**Appendix: Inferring an oxygen-interstitial acceptor from carrier ceilings in a model In₂O₃:Sn**

**A.1 Problem and data**

In a model tin-doped indium oxide at T = 0, tin supplies electrons to the conduction band and oxygen interstitials compensate them. For each oxygen chemical potential there is a ceiling: the electron density at which further tin ceases to raise the density of band electrons. The task is to find the interstitial's charge, its formation energy and the electron mass from such ceilings.

The oxygen potential is stated as u = −Δμ_O ≥ 0, where Δμ_O is the chemical potential of an oxygen atom relative to half the energy of an O₂ molecule. Larger u means poorer oxygen supply. The following values were made for this exercise.

| Point | u (eV) | Ceiling n (cm⁻³) |
|---|---|---|
| 1 | 0 | 7.50 × 10²⁰ |
| 2 | 0.75 | 1.21 × 10²¹ |
| 3 | 1.5 | 1.72 × 10²¹ |

Each ceiling has an independent relative standard error s = 2 %. A separate reading gives the Fermi level at point 1 as ε₁ = 0.98 ± 0.04 eV above the band edge E_c. Its error is independent of those of the ceilings. The values of u are taken as free of error.

**A.2 The model**

The conduction band is isotropic and parabolic, with one valley, two spin states and mass m*. Filling it to the wavevector k_F gives n = k_F³/(3π²), so the Fermi level above E_c is

ε(n) = ħ²(3π²n)^(2/3)/(2m*).

The interstitial has charge −q in units of the elementary charge, with q a positive integer. Its formation energy with the Fermi level at E_c is E_A > 0. The interstitials do not interact, their sites do not run out, and E_A and m* do not depend on n. The tin donors are fixed and ionised, and supply N_D electrons per volume.

Each interstitial takes q electrons from the band, so charge neutrality sets the interstitial density to (N_D − n)/q. The energy per volume, apart from a constant, is

G(n) = E_A(N_D − n)/q + ∫₀ⁿ ε(ν) dν, with 0 ≤ n ≤ N_D.

Its derivative is dG/dn = ε(n) − E_A/q, which increases with n. If ε(N_D) < E_A/q, the minimum lies at n = N_D and no interstitials form. Otherwise it lies where ε(n) = E_A/q, and any further donated electrons are taken up by new interstitials. The ceiling is therefore

n_max = [2m*E_A/(qħ²)]^(3/2)/(3π²).

Forming an interstitial removes one oxygen atom from the reservoir, which contributes −Δμ_O = u to the formation energy. Hence E_A = E₀ + u, where E₀ is the value at u = 0. With y = n_max^(2/3),

y(u) = 2m*(E₀ + u)/[qħ²(3π²)^(2/3)].

The model thus predicts a straight line for y against u. Multiplying m* and q by the same factor leaves this line unchanged. The ceilings therefore determine E₀ and the ratio m*/q, and the reading ε₁ is needed to separate m* from q.

**A.3 Test of the straight line**

Point 2 lies midway between the other two in u, so the model requires y₂ = (y₁ + y₃)/2. The data give y₁ = 0.825, y₂ = 1.136 and y₃ = 1.436 nm⁻².

A relative error δ in n produces a relative error 2δ/3 in y, to first order. The difference d = y₂ − (y₁ + y₃)/2 therefore has the standard error

σ_d = (2s/3)√[y₂² + (y₁² + y₃²)/4].

The result is d = 0.005 ± 0.019 nm⁻². The difference is smaller than its standard error, so the data are compatible with the line. The parameters below are taken from the end points.

**A.4 Solution**

*Formation energy.* Let r = y₃/y₁ = (n₃/n₁)^(2/3). The line gives r = (E₀ + u₃)/E₀, and therefore

E₀ = u₃/(r − 1).

With r = 1.74, this is E₀ = 2.03 eV. Neither q nor m* enters.

The step from the ceilings to E₀ is an extrapolation of the line to y = 0, drawn here with y = n_max^(2/3) against u for the three ceilings. The line through points 1 and 3 passes close to point 2 and reaches zero at u = −E₀ = −2.03 eV. Its part at u < 0 serves only to construct this intercept, since the oxygen potential itself is restricted to u ≥ 0.

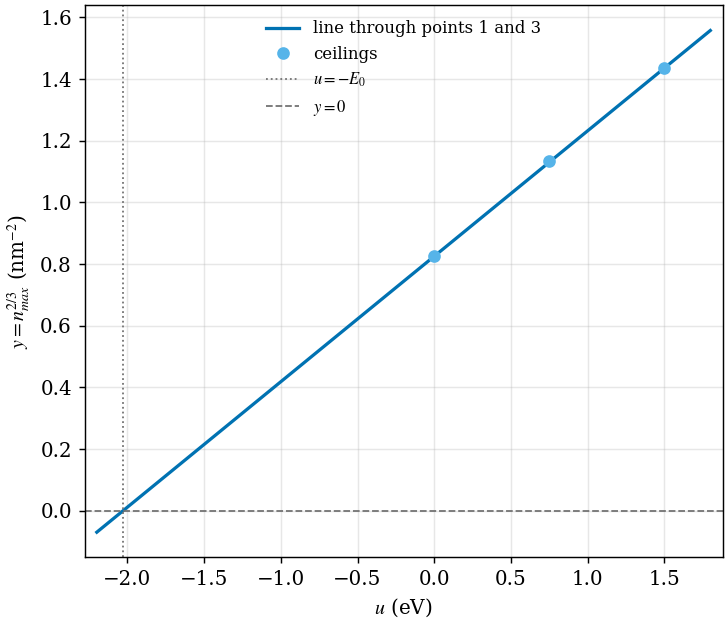

*Charge.* At point 1 the ceiling condition is ε₁ = E₀/q. The estimate of q before its integer nature is used is E₀/ε₁ = 2.07. Its error, derived in A.5, is 0.12. The estimate lies within one standard error of 2 and more than five standard errors from both 1 and 3. The integer is taken as q = 2, so the inferred acceptor is an interstitial of charge −2.

*Mass.* The slope of the line gives

m* = qħ²(3π²)^(2/3)(y₃ − y₁)/(2u₃).

With q = 2, this is m* = 0.297 mₑ, where mₑ is the free-electron mass. The reading ε₁ enters this value through the choice of the integer alone.

**A.5 How the errors carry through**

Let δ₁ and δ₃ be the relative errors of n₁ and n₃. To first order, dr/r = (2/3)(δ₃ − δ₁). Differentiating the formulas for E₀ and m* at fixed q gives

dE₀/E₀ = (2/3)[r/(r − 1)](δ₁ − δ₃),

dm*/m* = (2/3)(rδ₃ − δ₁)/(r − 1).

Since δ₁ and δ₃ are independent with standard deviation s, the relative standard errors are

σ(E₀)/E₀ = (2√2/3)s r/(r − 1),

σ(m*)/m* = (2/3)s√(1 + r²)/(r − 1).

Both contain 1/(r − 1), so they grow without bound as r approaches 1. For the given data they are 4.4 % and 3.6 %. For the unrounded charge estimate, the relative variances of E₀ and ε₁ add:

σ(q)/q = √{[σ(E₀)/E₀]² + [σ(ε₁)/ε₁]²}.

The errors of E₀ and m* are correlated because both come from n₁ and n₃. The mean product of the two relative errors, divided by the product of their standard errors, is the correlation coefficient

ρ = −(1 + r)/√[2(1 + r²)] = -0.97.

The sum of the two relative errors is 2δ₁/3. At fixed q the product m*E₀ is thus fixed by n₁ alone, with relative standard error 2s/3 = 1.3 %.

An error common to all ceilings acts differently. If every density is multiplied by the same factor λ, then r and E₀ are unchanged, while m* at fixed q is multiplied by λ^(2/3).

**A.6 Predicting another ceiling**

The correlation matters when the inferred parameters are used again. Take u′ = 1 eV and t = u′/u₃. The line gives y′ = (1 − t)y₁ + ty₃ and n′ = y′^(3/2), with

σ(n′)/n′ = s√[(1 − t)²y₁² + t²y₃²]/y′.

The predicted ceiling is n′ = 1.37 × 10²¹ cm⁻³, with a standard error of 1.6 %. Treating the errors of m* and E₀ as independent would instead give

(3/2)√{[σ(m*)/m*]² + [σ(E₀)/(E₀ + u′)]²} = 7.0 %,

which is more than four times the error found with the correlation included.

**A.7 Result**

| Parameter | Inferred value |
|---|---|
| Acceptor charge | −2 |
| E₀ | 2.03 ± 0.09 eV |
| m*/mₑ | 0.297 ± 0.011 |
| Correlation of E₀ and m* | -0.97 |

These values belong to the model and its made-up data. The error of m* is conditional on q = 2.